# Subthreshold inverter delay: what if the threshold follows the drain?

A FinFET inverter runs at $V_{DD}=$ 0.15 V. Its input steps from 0 to $V_{DD}$ at $t=0$, and its output $V$ starts at $V_{DD}$. The model takes a constant load $C$, zero pull-up current after the step, and the pull-down current

$$I=I_{on}\left(1-e^{-V/\phi}\right),\qquad I_{on}=I_0\,e^{(V_{DD}-V_T)/(n\phi)},\qquad \phi=k_BT/q .$$

The assumption under study is that $V_T$ does not depend on $V$.

## Where the assumption enters

Discharge obeys $C\,dV/dt=-I$. With $u=V/\phi$ and $a=V_{DD}/\phi$, the time to reach $V_{DD}/2$ is

$$t_0=\frac{C\phi}{I_{on}}\int_{a/2}^{a}\frac{du}{1-e^{-u}} .$$

The constant threshold is what lets $I_{on}$ stand outside the integral. An antiderivative of the integrand is $\ln(e^u-1)$, and $e^a-1=(e^{a/2}-1)(e^{a/2}+1)$, so

$$t_0=\frac{C\phi}{I_{on}}\,L,\qquad L=\ln\left(1+e^{a/2}\right).$$

## Drop it

Let the threshold rise as the drain voltage falls:

$$V_T(V)=V_T+\lambda\,(V_{DD}-V),\qquad \lambda>0 .$$

By this convention $V_T$ and $I_{on}$ keep their values at $V=V_{DD}$.

**Predict:** does the delay grow or shrink?

It grows. For $V<V_{DD}$ the current gains the factor $e^{-\lambda(a-u)/n}$, which is below 1. Time contains the reciprocal of the current:

$$t=\frac{C\phi}{I_{on}}\int_{a/2}^{a}\frac{e^{\lambda(a-u)/n}}{1-e^{-u}}\,du .$$

**Predict:** which integral multiplies $\lambda/n$ at first order?

Expanding the exponential gives

$$t=\frac{C\phi}{I_{on}}\left[L+\frac{\lambda}{n}J+O(\lambda^2)\right],\qquad J=\int_{a/2}^{a}\frac{a-u}{1-e^{-u}}\,du .$$

Integrate by parts with $\ln(e^u-1)=u+\ln(1-e^{-u})$. Since $\frac{d}{du}\mathrm{Li}_2(e^{-u})=\ln(1-e^{-u})$, where $\mathrm{Li}_2(z)=\sum_{k\ge1}z^k/k^2$,

$$J=\frac{a^2}{8}-\frac a2\ln\left(1-e^{-a/2}\right)+\mathrm{Li}_2(e^{-a})-\mathrm{Li}_2(e^{-a/2}).$$

The first relative correction is therefore

$$\boxed{\frac{t-t_0}{t_0}\simeq\frac{\lambda}{n}\,\frac{J}{L}}$$

Both $C$ and $I_{on}$ cancel.

## Put in the setting

Take the assumed model parameters $T=$ 300 K, $n=$ 1.05 and $\lambda=$ 0.03 (volts of threshold per volt of drain). Then:

| Quantity | Value |
|---|---|
| $\phi$ | 25.9 mV |
| $a$ | 5.80 |
| $L$ | 2.95 |
| $J$ | 4.32 |
| First-order increase in delay | 4.18 % |
| Increase from the full integral | 4.30 % |

**Predict:** why does the full integral give the larger increase?

Because $e^x>1+x$ for $x>0$, the terms left out of the first-order result add delay.

$\lambda$ is varied in the plot of the increase in delay, from the full integral and to first order, with $V_{DD}=$ 0.15 V, $T=$ 300 K and $n=$ 1.05 held fixed. The two curves nearly coincide at the table's $\lambda=$ 0.03, and the full integral pulls further above the straight line as $\lambda$ grows.

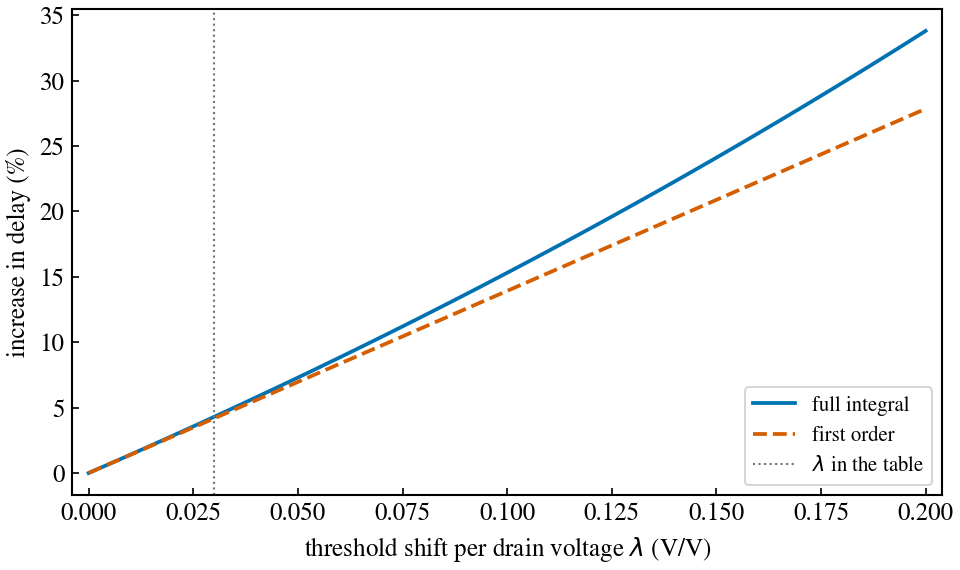

## Check by hand

Replace $1-e^{-u}$ by 1. Then $L\to a/2$ and $J\to a^2/8$, so the correction becomes

$$\frac{\lambda}{n}\,\frac a4=\frac{\lambda V_{DD}}{4n\phi},$$

or 4.14 % here. The factor $1/4$ has a direct reading: as the output falls uniformly from $V_{DD}$ to $V_{DD}/2$, its mean distance below $V_{DD}$ is $V_{DD}/4$. The mean threshold rise is then $\lambda V_{DD}/4$, and dividing it by $n\phi$ gives the fractional slowdown to first order.